Put the single electron of a hydrogen atom into its excited $2p$ shell, in the orbital $p_x\cos\chi+i\,p_y\sin\chi$, and increase $\chi$ from $0^\circ$ to $90^\circ$ with the radial function held fixed. The electron starts as two lobes along $x$, closes into a ring, and reopens as two lobes along $y$. On the way its mean angular momentum $\langle L_z\rangle=\hbar\sin 2\chi$ rises from zero to $\hbar$ and falls back.

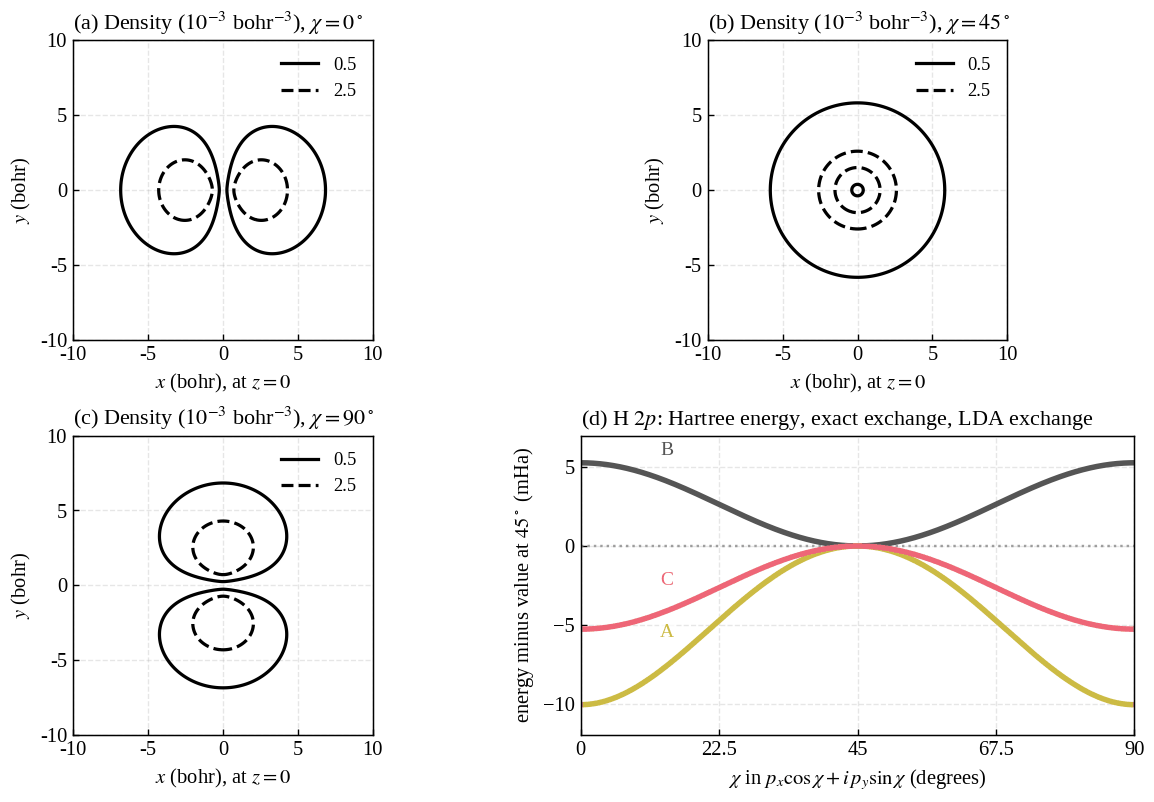

Without spin-orbit coupling, kinetic energy and nuclear attraction stay constant along this path. The Hartree energy, the electron's spurious repulsion from its own density, does not: it is lowest for the ring, where the charge is spread most evenly in angle. This identifies the one curve in panel (d) that rises towards both edges.

A lone electron cannot repel itself, so exact exchange must undo this change at every $\chi$. Its curve is therefore the mirror image of the Hartree curve in the dotted line, and only one of the two remaining curves qualifies. The other is exchange in the spin-polarised local density approximation (LDA), whose energy density, proportional to $-n^{4/3}$, rewards a density $n$ that is bunched into lobes.

Now add the LDA and Hartree curves at the left edge. The sum should be zero. Instead, what remains is almost as large as the Hartree change itself, with the opposite sign: more than $0.1$ eV in favour of the lobes. LDA correlation, left out here, would have to be added for the full LDA balance.

Rotational invariance does not forbid this error. It makes the two edges of panel (d) agree, because a quarter turn carries panel (a) into panel (c). No rotation carries either into panel (b). The degeneracy of lobes and ring rests on the exact cancellation of self-interaction, and where local exchange breaks it, the electron is favoured in a state with $\langle L_z\rangle=0$.